\section*{Which way will the polarisation ratio move?}

A subwavelength grating of absorbing wires takes up different fractions of the light polarised along and across its wires. This guide derives the ratio of the two absorptions, then changes one parameter at a time. At each \textbf{Predict} prompt, commit to a sign and a rough size before reading on.

\subsection*{The model and its conventions}

The model grating stands for NbTiN wires in titanium dioxide. The wires fill a fraction $f=0.4$ of each period, and the vacuum wavelength is $\lambda=900$ nm. The oxide fills the gaps and the space above and below the grating. Light arrives at normal incidence.

Fields vary as $e^{-i\omega t}$, so a positive imaginary part of a permittivity means loss. All permittivities are relative. The wires have $\epsilon=\epsilon'+i\epsilon''$ with the assumed values $\epsilon'=-6$ and $\epsilon''=20$. The oxide is lossless, with the assumed value $\epsilon_g=6$. The numerical results therefore belong to this model. Write $g=1-f$ for the gap fraction.

Three premises hold throughout:
\begin{itemize}
\item The period is small compared with the wavelength and the penetration depth in each material, so the field is uniform within each wire and each gap.
\item The wire height $h$ is large compared with the period, so fringe fields at the top and bottom edges are left out.
\item The grating is optically weak: with $k_0=2\pi/\lambda$ and $\epsilon_j$ its effective permittivity for either polarisation, $k_0h(|\epsilon_j|+\epsilon_g)/\sqrt{\epsilon_g}\ll 1$.
\end{itemize}

\subsection*{Step 1: the field inside a wire}

\textbf{Predict.} The mean electric field in the grating is $E$. For which polarisation does the field inside the wire equal $E$?

For a field along the wires, $E$ is tangential to the side walls and continuous across them. Wire and gap both carry $E$. The average displacement then gives
\begin{equation}
\epsilon_\parallel=f\epsilon+g\epsilon_g,\qquad \epsilon_\parallel''=f\epsilon''.
\label{par}
\end{equation}

For a field across the wires, the normal displacement is continuous, while the mean field is a weighted sum:
\begin{equation}
\epsilon E_w=\epsilon_gE_g,\qquad fE_w+gE_g=E.
\label{series}
\end{equation}
Eliminating the gap field $E_g$ gives the wire field
\begin{equation}
E_w=\frac{\epsilon_g}{D}\,E,\qquad D=f\epsilon_g+g\epsilon .
\label{wire}
\end{equation}
The displacement divided by $\epsilon_0E$ is the effective permittivity across the wires, $\epsilon_\perp=\epsilon\epsilon_g/D$. Multiplying numerator and denominator by $D^*$ and taking the imaginary part gives
\begin{equation}
\epsilon_\perp''=\frac{f\epsilon_g^2\,\epsilon''}{|D|^2}.
\label{perp}
\end{equation}
This is $f\epsilon''|E_w/E|^2$: the loss sits in the wires and follows the square of their field.

\subsection*{Step 2: from effective loss to absorption}

Treat the grating as a uniform layer with $n_j=\sqrt{\epsilon_j}$ in a medium with $n_s=\sqrt{\epsilon_g}$. With $\delta=n_jk_0h$, its transmission and reflection amplitudes are
\begin{equation}
\begin{aligned}
t_j&=\left[\cos\delta-\frac{i}{2}\left(\frac{n_j}{n_s}+\frac{n_s}{n_j}\right)\sin\delta\right]^{-1},\\
r_j&=\frac{i}{2}\left(\frac{n_j}{n_s}-\frac{n_s}{n_j}\right)t_j\sin\delta .
\end{aligned}
\label{slab}
\end{equation}

\textbf{Predict.} At first order in $h$, does reflection affect the absorbed fraction?

It does not. The amplitude $r_j$ is of first order, so $|r_j|^2$ is of second order. The transmission obeys $1/t_j=1-ik_0h(\epsilon_j+\epsilon_g)/(2n_s)$ to first order, which gives $|t_j|^2=1-k_0h\epsilon_j''/n_s$. The absorbed fraction is therefore
\begin{equation}
A_j=1-|r_j|^2-|t_j|^2=\frac{k_0h}{\sqrt{\epsilon_g}}\,\epsilon_j''+O(h^2).
\label{abs}
\end{equation}
For equal incident fields the prefactor cancels between the polarisations. Dividing the loss in (\ref{par}) by that in (\ref{perp}) gives the result:
\begin{equation}
R=\frac{A_\parallel}{A_\perp}=\frac{|f\epsilon_g+g\epsilon|^2}{\epsilon_g^2}
=\frac{(f\epsilon_g+g\epsilon')^2+(g\epsilon'')^2}{\epsilon_g^2}.
\label{R}
\end{equation}

For the starting grating, $\mathrm{Re}\,D=-1.20$ and $\mathrm{Im}\,D=12$, so $R_0=4.04$. The effective losses are $\epsilon_\parallel''=8$ and $\epsilon_\perp''=1.98$. Light polarised along the wires is absorbed more strongly.

\subsection*{Change 1: wider wires}

Raise the fill factor from 0.4 to 0.5, keeping the materials and the period.

\textbf{Predict.} Does $R$ rise or fall? What must it become when the wires close up completely?

\emph{Reasoning.} At $f=1$ there are no gaps, both polarisations meet a uniform film, and $R=1$. The starting value lies above 1, so a fall is the natural first guess. The slope at the starting point can confirm it.

\emph{Calculation.} Set $s=\epsilon/\epsilon_g-1=s'+is''$. Then (\ref{R}) becomes a quadratic in the gap fraction:
\begin{equation}
R=|1+gs|^2=1+2gs'+g^2|s|^2,\qquad
\frac{dR}{df}=-2\left(s'+g|s|^2\right).
\label{fill}
\end{equation}
Here $s'=-2$ and $|s|^2=15.1$, so the slope is −14.1. Multiplied by the change in $f$, it predicts a shift of −1.41. The quadratic term adds $|s|^2(\Delta f)^2=0.151$. The new ratio is $R=2.78$, a fall as predicted.

\textbf{Predict.} Now widen the wires further, to $f=0.8$. Does $R$ stay above 1?

\emph{Reasoning.} Consider a narrow gap. By (\ref{series}), the gap field is $E_g=(\epsilon/\epsilon_g)E_w$. In this model $\epsilon'$ is negative, so part of the gap field opposes the wire field. The wire field must then exceed the mean field to make up the sum. The wires absorb more strongly for the field across them, and $R$ falls below 1.

\emph{Calculation.} For $s'<0$, the quadratic in (\ref{fill}) has its minimum at
\begin{equation}
g_*=-\frac{s'}{|s|^2},\qquad R_{\min}=\frac{(s'')^2}{|s|^2},
\label{minimum}
\end{equation}
provided $g_*<1$. It returns to $R=1$ at $g=0$ and at $g=2g_*$. For the model, the preference reverses at $f=0.735$, and the minimum $R_{\min}=0.735$ lies at $f=0.868$. At $f=0.8$ the ratio is 0.804, so the field across the wires is absorbed more strongly. The first guess about the end point was right, but the path to it passes below 1.

The curve of $R$ against fill factor crosses 1 at $f=0.735$, passes through a shallow minimum and climbs back to 1 as the gaps close. The permittivities are held at $\epsilon'=-6$, $\epsilon''=20$ and $\epsilon_g=6$.

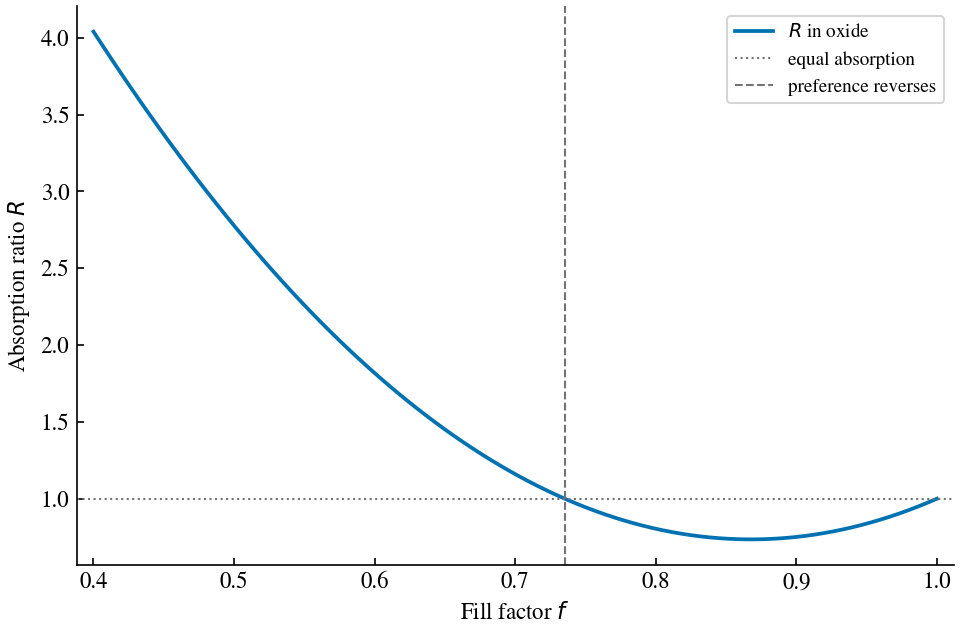

\subsection*{Change 2: remove the oxide}

Return to $f=0.4$. Replace the oxide in the gaps and around the grating by vacuum, so that $\epsilon_g$ falls from 6 to 1.

\textbf{Predict.} Which effective loss changes, and in which direction does it drive $R$?

\emph{Reasoning.} The loss along the wires, $f\epsilon''$, contains no $\epsilon_g$. The whole change in $R$ therefore comes from the field across the wires. Continuity of displacement gives $|E_w/E_g|=\epsilon_g/|\epsilon|$. A smaller $\epsilon_g$ moves more of the field into the gap, so the wire loss should fall and $R$ should rise. The factor $1/\epsilon_g^2$ in (\ref{R}) suggests an increase by a factor of 36, if the change in $|D|$ is left out.

\emph{Calculation.} The sign follows from
\begin{equation}
\frac{\partial R}{\partial\epsilon_g}
=-\frac{2g}{\epsilon_g^3}\left(g|\epsilon|^2+f\epsilon'\epsilon_g\right).
\label{medium}
\end{equation}
For negative $\epsilon'$, the bracket is positive as long as $\epsilon_g<g|\epsilon|^2/(f|\epsilon'|)$. This bound is 109 in the model. The whole path from 6 to 1 lies below it, so $R$ rises at every point of the path.

The new ratio is $R=154$, larger than $R_0$ by a factor of 38.2. The difference from the estimate comes from $|D|^2$, which grows by a factor of 1.06. With less oxide, the positive term $f\epsilon_g$ cancels less of the negative term $g\epsilon'$.

\subsection*{Change 3: lossier wires}

Restore the oxide and raise $\epsilon''$ by 10\%, with $\epsilon'$ fixed.

\textbf{Predict.} Both effective losses in (\ref{par}) and (\ref{perp}) carry a factor $\epsilon''$. Does $R$ stay the same?

\emph{Reasoning.} The common factor cancels, but $\epsilon''$ also enters $D$. A larger $\epsilon''$ raises $|D|$ and weakens the wire field for light polarised across the wires. The field along the wires is not weakened in this way. Hence $R$ rises. Since $\mathrm{Im}\,D$ supplies most of $|D|^2$ here, $R$ should grow nearly as $(\epsilon'')^2$, or by about twice the relative change in $\epsilon''$.

\emph{Calculation.} The relative sensitivity is
\begin{equation}
S=\frac{\epsilon''}{R}\frac{\partial R}{\partial\epsilon''}
=\frac{2(g\epsilon'')^2}{|D|^2}.
\label{sensitivity}
\end{equation}
It equals 1.98, so the linear estimate is a rise of 19.8\%. For a relative change $u$, the full expression is $\Delta R/R_0=S(u+u^2/2)$, which gives 20.8\%. The new ratio is 4.88.

\textbf{Predict.} What happens to the absorption of light polarised across the wires: does it rise with the material's loss?

\emph{Reasoning.} There are two opposing effects. The wire dissipates more power for a given internal field, but its internal field becomes weaker. When $\mathrm{Im}\,D$ dominates, the square of the field falls faster than $\epsilon''$ grows.

\emph{Calculation.} Differentiating (\ref{perp}) with respect to $\epsilon''$ places the maximum of $\epsilon_\perp''$ at
\begin{equation}
\epsilon''=\frac{|f\epsilon_g+g\epsilon'|}{g}.
\label{maxloss}
\end{equation}
This is 2 for the model. The starting value 20 lies above it, so additional material loss lowers the absorption. The factor is 0.911, while absorption along the wires grows by a factor of 1.10.

\subsection*{Change 4: a different real part}

Restore $\epsilon''=20$. Double $\epsilon'$ from −6 to −12.

\textbf{Predict.} Will doubling the real part come close to doubling $R$?

\emph{Reasoning.} The real part enters through $(f\epsilon_g+g\epsilon')^2$, where the oxide term partly cancels it. The other term, $(g\epsilon'')^2$, is unchanged and supplies most of $R_0$. The square of the real part grows, so $R$ rises, but by less than a factor of 2.

\emph{Calculation.} $\mathrm{Re}\,D$ moves from −1.20 to −4.80. The ratio becomes 4.64, a rise of 14.9\%.

\textbf{Predict.} Next set $\epsilon'$ to zero instead. Since a more negative value raised $R$, does removing the real part lower it?

\emph{Reasoning.} The response is a parabola in $\epsilon'$, so its direction depends on where the minimum lies. That minimum is the point where wire and oxide contributions to $\mathrm{Re}\,D$ cancel:
\begin{equation}
\epsilon'_*=-\frac{f\epsilon_g}{g}.
\label{realmin}
\end{equation}
For the model this is −4. Moving from −6 to zero passes through the minimum and ends farther from it than the start.

\emph{Calculation.} The ratio at $\epsilon'=0$ is 4.16, which is again above $R_0$. Doubling and removing the real part both raise $R$.

\subsection*{Change 5: a longer wavelength}

Restore the original permittivities. Increase $\lambda$ from 900 nm to 1000 nm and hold both permittivities fixed.

\textbf{Predict.} Which changes: the two absorptions, their ratio, or all three?

\emph{Reasoning.} The division of the field between wire and gap in (\ref{series}) contains no wavelength. The factor $k_0h$ in (\ref{abs}) does, but both polarisations share it.

\emph{Calculation.} Each absorption is multiplied by 0.900, while $R$ remains 4.04. In this model, a shift of $R$ with wavelength requires a change in $\epsilon$ or $\epsilon_g$.

\subsection*{Collecting the responses}

Each row changes one parameter of the starting grating.

\begin{center}
\begin{tabular}{lcc}
Change & $R$ & $R/R_0$\\
\hline
None & 4.04 & 1\\
$f=0.5$ & 2.78 & 0.688\\
$f=0.8$ & 0.804 & 0.199\\
$\epsilon_g=1$ & 154 & 38.2\\
$\epsilon''$ raised by 10\% & 4.88 & 1.21\\
$\epsilon'$ doubled & 4.64 & 1.15\\
$\epsilon'=0$ & 4.16 & 1.03\\
$\lambda=1000$ nm & 4.04 & 1
\end{tabular}
\end{center}

\subsection*{A last prediction}

Start this time from the wide-wire grating with $f=0.8$ in oxide, where $R=0.804$. Replace the oxide by vacuum.

\textbf{Predict.} Does the preferred polarisation change? Is the factor of increase larger or smaller than the 36 suggested by $1/\epsilon_g^2$?

\emph{Reasoning.} The bound below (\ref{medium}) is now 18.2, which still exceeds 6, so $R$ rises along the whole path. To judge the size, compare $D$ before and after. In oxide, the wide wires give the term $f\epsilon_g$ more weight, and $\mathrm{Re}\,D=3.60$. In vacuum it is −0.400, closer to zero. Thus $|D|^2$ falls, and the increase must be smaller than the simple estimate.

\emph{Calculation.} Equation (\ref{R}) gives
\begin{equation}
R=\left|f+g\epsilon\right|^2=16.2,
\label{last}
\end{equation}
which is a factor of 20.1 above the value in oxide. The preference moves from the field across the wires to the field along them. The same change of medium raised $R$ by a factor of 38.2 at $f=0.4$, so the size of a response depends on the grating from which the change begins.